# How much more outer modulation amplitude does PAM-4 need than on-off keying at the same bit rate?

**Question**

I have a segmented silicon Mach-Zehnder modulator and want to send 50 Gb/s. I can drive it for on-off keying (OOK) or for PAM-4 with equally spaced power levels. The receiver noise is white and the same on every level, and its bandwidth is scaled with the symbol rate. I require $Q=$ 7 in each eye. By what factor must the outer optical modulation amplitude grow when I go from OOK to PAM-4 at the same bit rate, and what happens to the mean received power?

---

**Answer**

At equal bit rate and equal $Q$ per eye,

$$\frac{A_M}{A_2}=\frac{M-1}{\sqrt{\log_2 M}} .$$

For PAM-4 this is $3/\sqrt2=$ 2.12, or 3.27 dB. With your modulator at a fixed outer phase swing, the mean received power grows by the same factor. Decibels here are $10\log_{10}$ of an optical power ratio.

## Conventions and premises

- $M$ is a power of two, and a symbol carries $\log_2 M$ bits. With bit rate $R_b$, the symbol rate is $R_s=R_b/\log_2 M$.
- $A_M$ is the outer modulation amplitude at the receiver: highest minus lowest optical power. Adjacent levels are $A_M/(M-1)$ apart.
- The photocurrent is $\mathcal R$ times the optical power, and intersymbol interference is absent at the sampling instant.
- The current noise is Gaussian with one-sided density $S$, independent of level and symbol rate. Its variance is $\sigma^2=SB$, where $B$ is the noise bandwidth.
- Thresholds lie midway between levels, and each eye has
$$Q=\frac{\mathcal R A_M}{2(M-1)\sigma}.$$

The receiver keeps its filter shape when the symbol rate changes, so its response is $H(f/R_s)$ with $H(0)=1$. Substituting $u=f/R_s$ gives

$$B=\int_0^\infty |H(f/R_s)|^2\,df=\kappa R_s,\qquad \kappa=\int_0^\infty |H(u)|^2\,du .$$

## A wrong attempt

**This attempt is wrong. Its result, a factor of 3, does not answer the question.**

> 1. PAM-4 divides the outer amplitude into three eyes, so $Q=\mathcal R A_4/(6\sigma_4)$. For OOK, $Q=\mathcal R A_2/(2\sigma_2)$.
> 2. Both links run at $R_b$, so both receivers have the noise $\sigma_4=\sigma_2=\sqrt{S\kappa R_b}$.
> 3. Equal $Q$ then gives $A_4/A_2=3$, a penalty of 4.77 dB at equal bit rate.

## The symptom

Count the bits. A noise bandwidth $\kappa R_b$ belongs to a symbol rate $R_b$, hence to a symbol period of 20 ps. Each PAM-4 symbol carries two bits, so the link in the attempt delivers 100 Gb/s. The OOK link delivers 50 Gb/s. The two bit rates differ, although the conclusion claims that they are equal.

## The faulty line

Line 2 is at fault. It puts the bit rate where the noise bandwidth requires the symbol rate. Lines 1 and 3 are sound as algebra, so the factor 3 answers another question: the penalty at equal *symbol* rate, where PAM-4 carries twice as many bits per second.

## The mended derivation

At bit rate $R_b$ the noise is

$$\sigma_M=\sqrt{S\kappa R_s}=\sqrt{\frac{S\kappa R_b}{\log_2 M}} .$$

Solving the definition of $Q$ for the outer amplitude gives

$$A_M=\frac{2(M-1)Q\,\sigma_M}{\mathcal R}
=\frac{2(M-1)Q}{\mathcal R}\sqrt{\frac{S\kappa R_b}{\log_2 M}} .$$

For $M=2$ this becomes $A_2=(2Q/\mathcal R)\sqrt{S\kappa R_b}$. Dividing the two cancels $Q$, $\mathcal R$, $S$, $\kappa$ and $R_b$:

$$\boxed{\frac{A_M}{A_2}=\frac{M-1}{\sqrt{\log_2 M}}}$$

The numerator comes from sharing the amplitude among $M-1$ eyes. The denominator comes from the narrower noise bandwidth. The attempt left out the denominator, so it overstates the amplitude by $\sqrt{\log_2 M}$, which is $\sqrt2$ for PAM-4.

## From amplitude to mean power in the segmented modulator

Take a push-pull modulator biased at quadrature, with optical loss independent of the drive. At the receiver its power is

$$P=\frac{P_{\rm pk}}{2}(1+\sin\varphi),$$

where $\varphi$ is the phase difference between the arms, measured from quadrature. Two segments driven by independent, equally likely bits give $\varphi=\pm\varphi_1\pm\varphi_2$, with $\varphi_1>\varphi_2>0$ and $\varphi_1+\varphi_2<\pi/2$.

Write $s=\sin(\varphi_1+\varphi_2)$ and $t=\sin(\varphi_1-\varphi_2)$. The four values of $\sin\varphi$ are $-s,-t,t,s$, with spacings $s-t$, $2t$ and $s-t$. They are equal when $s=3t$. Expanding both sines turns this into

$$\tan\varphi_1=2\tan\varphi_2 .$$

For OOK, drive both segments with the same bit, so that $\sin\varphi=\pm s$. In both formats the levels are symmetric about $P_{\rm pk}/2$, and the outer amplitude is $P_{\rm pk}s$. Therefore

$$\bar P=\frac{P_{\rm pk}}{2}=\frac{A_M}{2s}.$$

With the same $s$ in both formats, the mean-power penalty equals the amplitude penalty.

## Size of the error at your bit rate

The model receiver has these assumed parameters: $S=$ 400 pA²/Hz, $\kappa=$ 0.75 and $\mathcal R=$ 0.9 A/W. The smaller segment has an assumed phase amplitude $\varphi_2=$ 0.3 rad. Equal spacing then requires $\varphi_1=$ 0.554 rad, and $s=$ 0.754.

| Quantity | OOK | PAM-4, wrong attempt | PAM-4, mended |
|---|---:|---:|---:|
| Symbol rate used (GBd) | 50 | 50 | 25 |
| Noise bandwidth (GHz) | 37.5 | 37.5 | 18.8 |
| Noise current, rms (µA) | 3.87 | 3.87 | 2.74 |
| Outer amplitude (µW) | 60.2 | 181 | 128 |
| Mean received power (µW) | 40.0 | 120 | 84.8 |

The attempt asks for 52.9 µW too much outer amplitude and 35.1 µW too much mean power. Both errors are 1.51 dB. The absolute powers are the model's; the decibel error follows from $\sqrt2$ alone.

The outer amplitude required for $Q=$ 7 in each eye is plotted against the bit rate, with $S=$ 400 pA²/Hz, $\kappa=$ 0.75 and $\mathcal R=$ 0.9 A/W held fixed. The mended PAM-4 curve lies between OOK and the wrong attempt throughout. It reaches the amplitude that the attempt demands at 50 Gb/s, marked by the horizontal line, only at 100 Gb/s, where the PAM-4 symbol rate really is 50 GBd.

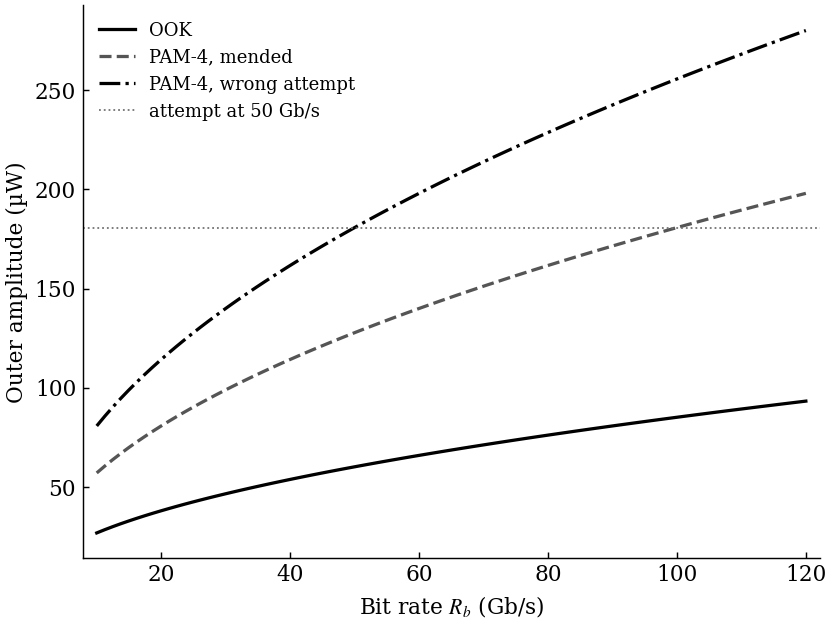

Feeding the attempt's amplitude into the PAM-4 receiver with the correct symbol rate gives $Q=$ 9.90 instead of the required 7. The surplus is again the factor $\sqrt2$.

## What equal Q holds fixed

Equal $Q$ fixes the probability of crossing one adjacent threshold,

$$p=\tfrac12\,\mathrm{erfc}\!\left(\frac{Q}{\sqrt2}\right).$$

The two outer levels each have one adjacent threshold, and the $M-2$ inner levels have two. For equally likely levels the symbol error probability is

$$P_s=\frac{2p+(M-2)\,2p}{M}=\frac{2(M-1)}{M}\,p .$$

This is $p$ for OOK and $3p/2$ for PAM-4. The boxed penalty therefore compares the formats at equal $Q$ per eye, while their symbol error probabilities differ by a factor $3/2$.